Dear colleague,

During off-state stress, electrons can creep from the gate edge along the barrier surface towards the drain and deplete the channel beneath them. This letter derives how far that virtual gate reaches after a stress time t, and how much on-resistance it adds to a thin-barrier InAlN/GaN transistor. Both lengths and added resistance turn out to grow as √t, and the added resistance is finite as long as the drive stays below a threshold set by the barrier capacitance.

PREMISES AND CONVENTIONS

Let x run along the surface from the drain-side gate edge, x = 0, towards the drain. The elementary charge q is positive. The barrier has thickness d and permittivity ε, and the electron gas below it has the sheet density ns(x), equal to ns0 before stress. The gate width is W.

During stress the gate holds the channel beneath it off. The channel between gate and drain is connected to the drain, and I take it as an equipotential, because its sheet resistance is assumed to be far below that of the surface.

Let V(x,t) be the potential of this conducting channel minus the potential of the surface, less the value of the same difference before stress. A positive V therefore means that the surface has become more negative with respect to the channel.

The surface conducts ohmically with a constant sheet resistance Rs. At t = 0 the drop at the gate edge is switched to V(0,t) = V0 > 0 and held there. No charge has yet moved along the surface at that instant, so V(x,0) = 0 for x > 0. The drain is taken to be so far away that V → 0 at large x.

All lateral lengths are taken as large compared with d. The field in the barrier is then vertical, and surface and channel form a parallel-plate capacitor at each x. Its capacitance per area is

C = ε/d.   (1)

CHARGE ON THE TWO PLATES

The stress adds a charge per area σ = −CV to the surface. The channel, as the opposite plate, changes its charge by +CV. Since the channel charge is −q ns, this change equals −q(ns − ns0), and so

ns(x,t) = ns0 − C V(x,t)/q.   (2)

The density cannot become negative. Equation (2) therefore holds up to the drop at which the channel is empty,

Vp = q ns0/C.   (3)

I treat V0 < Vp first, where (2) holds at every x, and return to V0 > Vp further on.

THE DIFFUSION EQUATION

The surface current per unit width, counted positive towards the drain, is −1/Rs times the gradient of the surface potential. The channel potential is uniform, so the gradient of the surface potential is −∂V/∂x, and

K = (1/Rs) ∂V/∂x.   (4)

Conservation of surface charge reads ∂σ/∂t + ∂K/∂x = 0. Inserting σ = −CV and (4) gives −C ∂V/∂t + (1/Rs) ∂²V/∂x² = 0, or

∂V/∂t = D ∂²V/∂x²,   D = 1/(Rs C).   (5)

The surface thus charges by diffusion of potential, with a diffusivity fixed by the surface resistance and the barrier capacitance.

THE PROFILE

The problem has no length of its own besides √(Dt). Define

ℓ(t) = 2√(Dt) = 2√(t/(Rs C)),   η = x/ℓ,   (6)

and try V = V0 g(η). Since ∂η/∂t = −η/(2t) and ∂η/∂x = 1/ℓ, equation (5) becomes

−(η/(2t)) g′ = D g″/(4Dt), that is, g″ + 2η g′ = 0.

One integration gives g′ = A exp(−η²). The conditions g(0) = 1 and g(∞) = 0 require A ∫₀^∞ exp(−η²) dη = −1. The integral is √π/2, hence A = −2/√π, and g is the complementary error function:

V(x,t) = V0 erfc(x/ℓ).   (7)

For fixed x > 0 and t → 0 the argument tends to infinity and V tends to zero, so the initial condition is met. A bounded solution of the diffusion equation on a half-line with given initial and boundary values is unique, and (7) is that solution.

HOW FAR THE DEPLETION REACHES

Write v = V0/Vp for the reduced drive. Equations (2), (3) and (7) give

ns(x,t) = ns0 [1 − v erfc(x/ℓ)].   (8)

At the gate edge the density is (1 − v) ns0 at all t > 0. The stress time widens the depleted zone without deepening it there.

To measure the width, choose a fraction f with 1 − v ≤ f < 1 and ask where ns = f ns0. Equation (8) requires erfc(x/ℓ) = (1 − f)/v, so

x_f = ℓ erfcinv((1 − f)/v),   (9)

where erfcinv is the inverse function of erfc. Each such contour moves out as √t.

The number of electrons brought onto the surface per unit gate width follows by integrating CV/q. Integration by parts gives

∫₀^∞ erfc u du = [u erfc u]₀^∞ + (2/√π) ∫₀^∞ u exp(−u²) du = 1/√π,

and therefore

N = (C V0/q) ℓ/√π.   (10)

THE ADDED ON-RESISTANCE

Now the gate is switched on and the resistance is read. I take the reading to be so quick that the surface charge stays as the stress left it, and the reading current so small that it does not disturb ns. Surface and channel charge still compensate each other locally, so ns keeps the profile (8) although the terminal voltages have changed. The mobility μ is taken as constant.

The strips dx of the channel are in series. Each has the resistance dx/(q μ ns W), against dx/(q μ ns0 W) before stress. The difference, summed over the access region, is

ΔRon = (1/(q μ W)) ∫₀^∞ (1/ns − 1/ns0) dx.   (11)

The upper limit may be set to infinity because the drain was taken to lie beyond the reach of the charge. With the fresh sheet resistance ρ = 1/(q μ ns0), the profile (8) and x = ℓu, this becomes

ΔRon = (ρ ℓ/W) J(v),   J(v) = ∫₀^∞ v erfc u/(1 − v erfc u) du.   (12)

This is the dynamic on-resistance for v < 1. All dependence on stress time sits in ℓ, so ΔRon grows as √t at fixed drive. All further dependence on the drive sits in J. If you stress one device for equal times at two drives, the ratio of the two readings is the ratio of the two J values, and Rs, μ, W and t cancel from it.

WHAT J LOOKS LIKE

For v < 1 the integrand is a geometric series with positive terms, which may be integrated term by term:

J(v) = v I₁ + v² I₂ + v³ I₃ + …,   I_n = ∫₀^∞ (erfc u)ⁿ du.   (13)

The first coefficient is I₁ = 1/√π, as found above. For the second, integrate by parts:

I₂ = (4/√π) ∫₀^∞ u exp(−u²) erfc u du.

A second integration by parts, with u exp(−u²) = −½ d[exp(−u²)]/du, turns the remaining integral into

½ − (1/√π) ∫₀^∞ exp(−2u²) du = ½ − 1/(2√2).

Hence

I₂ = (2 − √2)/√π.   (14)

The first term of (13), inserted in (12), gives ρℓv/(W√π). By (10) and (3) this equals N/(q μ W ns0²). To first order in the drive, the added resistance therefore counts the electrons on the surface. The higher terms are positive, so J rises faster than in proportion to v.

Two bounds show what happens as v approaches 1. Since 1 − v erfc u ≥ 1 − v, the integrand in (12) is at most v erfc u/(1 − v), and

J(v) ≤ v/((1 − v)√π).   (15)

For a lower bound, note that the slope of erfc is −(2/√π) exp(−u²), which is nowhere below −2/√π. Hence erfc u ≥ 1 − 2u/√π for u ≥ 0. The integrand in (12) increases with erfc u, so replacing erfc u by this straight line between u = 0 and u = √π/2, and dropping the rest of the range, can but lower the integral. With s = 1 − 2u/√π,

J(v) ≥ (√π/2) ∫₀¹ v s/(1 − v s) ds = (√π/2) [−ln(1 − v)/v − 1].   (16)

The right side grows without limit as v → 1. The integral in (11) thus diverges as the drive reaches Vp, because the density at the gate edge then vanishes linearly in x and 1/x has no finite integral down to zero.

J(v) from (12) is plotted against the reduced drive, together with the first term of (13) and the lower bound (16); no device parameter enters except through v. At small drive J follows the first-order line, which counts the electrons on the surface. Towards v = 1 it turns steeply upwards and leaves that line far below, while the lower bound rises with it.

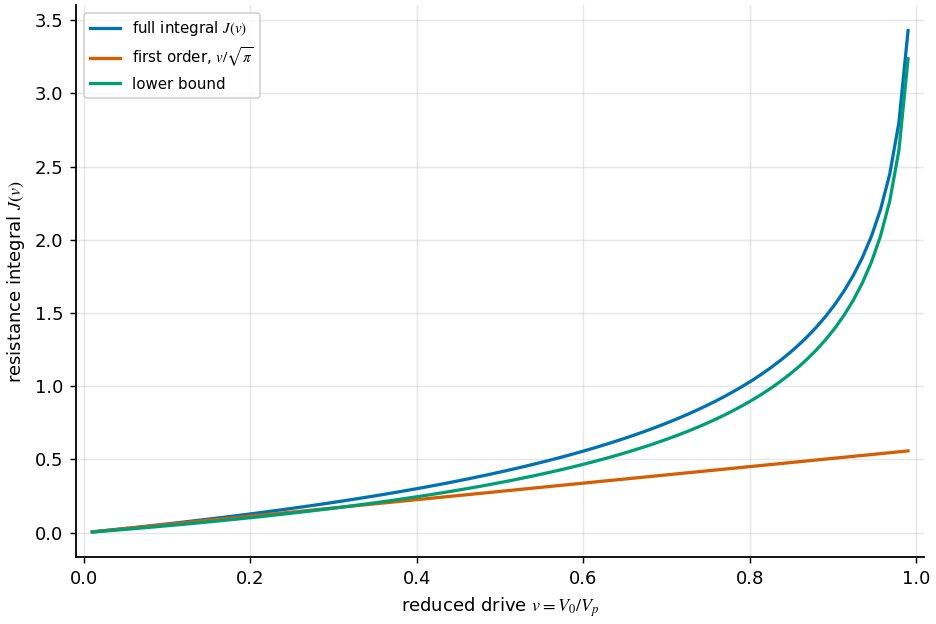

DRIVE ABOVE THE THRESHOLD

Let V0 > Vp. Near the gate the channel is now empty over some length L(t), the pinched length. In that zone the channel has no electrons left to withdraw, so it cannot compensate more surface charge. I keep the premise of local compensation, neglecting the small net charge that shapes the lateral field. The added surface charge then saturates at

σ = −q ns0 for 0 < x < L.   (17)

Here V still means the potential of the conducting part of the channel minus that of the surface, less the fresh value, and (4) still holds.

Inside the pinched zone σ no longer changes, so ∂K/∂x = 0, and V falls linearly:

V = V0 − (V0 − Vp) x/L,   0 < x < L.   (18)

Beyond L equation (5) holds as before, with V = Vp at x = L. Seek a front that follows the scaling of the problem, L = λℓ with constant λ. Any constant multiple of erfc(x/ℓ) solves (5), and the one that equals Vp at the front is

V = Vp erfc(x/ℓ)/erfc λ,   x > L.   (19)

The constant λ follows from the current. The surface charge density is −q ns0 on both sides of the front, so the moving front stores no charge of its own and K is continuous there. Equating the slopes of (18) and (19) at x = L gives

(V0 − Vp)/(λℓ) = Vp (2/√π) exp(−λ²)/(ℓ erfc λ),

or

V0/Vp − 1 = 2λ exp(−λ²)/(√π erfc λ).   (20)

The pinched length is then

L(t) = 2λ √(t/(Rs C)).   (21)

Equation (20) has one positive root for each V0 > Vp. To see this, substitute z = λ + s in the integral that defines erfc λ:

exp(λ²) erfc λ = (2/√π) ∫₀^∞ exp(−s² − 2λs) ds.   (22)

The right side decreases with λ, so the right side of (20) is λ times an increasing function. It rises from zero without limit and takes each positive value once.

Charge conservation gives a check. The charge that has entered at the gate edge per unit width is the time integral of (V0 − Vp)/(Rs L). Since L grows as √t, this integral is 2t(V0 − Vp)/(Rs L). The stored charge is q ns0 L plus C times the integral of (19) beyond L. Dividing both by C Vp ℓ, and using t/(Rs C) = ℓ²/4, gives

(V0/Vp − 1)/(2λ) = λ + (1/erfc λ) ∫_λ^∞ erfc u du.   (23)

The last integral is exp(−λ²)/√π − λ erfc λ, by parts, and (23) reduces to (20).

Equation (22) also yields a simple bound. Dropping the factor exp(−s²) raises the integral to 1/(2λ), so exp(λ²) erfc λ < 1/(λ√π). The right side of (20) then exceeds 2λ², and with (3) and (21)

L(t) < √(2 (V0 − Vp) t/(Rs q ns0)).   (24)

What does the on-resistance do in this regime? If the surface charge is frozen during the reading, the zone 0 < x < L contains no electrons and stands in series with the rest of the channel. The model device is open, and ΔRon is infinite. Leaving the pinched zone out of the integral does not produce a finite value either: by (19), ns rises linearly from zero at x = L, and the integral of 1/ns diverges logarithmically there. A finite reading in this model therefore implies either V0 < Vp or a surface that has lost part of its charge before the reading.

NUMERICAL ILLUSTRATION

Take a model InAlN/GaN transistor in which all device parameters are assumed. The barrier has d = 8 nm and a relative permittivity of 10. The electron gas has ns0 = 2 × 10¹³ cm⁻² and μ = 1000 cm²/(V s). The surface has Rs = 10¹⁵ Ω per square, the gate-to-drain distance is 3000 nm, and W = 0.1 mm. The stress lasts t = 1 s with V0 = 2 V.

The capacitance (1) is C = 0.0111 F/m², and the threshold (3) is Vp = 2.90 V. The reduced drive is v = 0.691, below 1, so (12) applies.

The diffusion length (6) is ℓ = 601 nm. This is more than ten times d, as the capacitor picture requires. At the position of the drain, (7) gives V/V0 = 1.7 × 10⁻¹², in keeping with the premise of a distant drain.

At the gate edge the channel retains ns = 6.18 × 10¹² cm⁻². By (9) with f = 1/2, the density is below half its fresh value over the first 150 nm.

The integral in (12) is J = 0.728, between the bounds 0.620 from (16) and 1.26 from (15). With ρ = 312 Ω per square, the added on-resistance is

ΔRon = 1.37 Ω.

The fresh access region has the resistance ρ × (gate-to-drain distance)/W = 9.36 Ω, so the stress has raised it by 14.6 per cent.

If the same model device is instead driven at an assumed V0 = 6 V for the same time, the drive exceeds Vp. Equation (20) gives λ = 0.558, and the pinched length (21) is L = 335 nm, below the bound of 440 nm from (24). Read with that charge still in place, the model channel is open.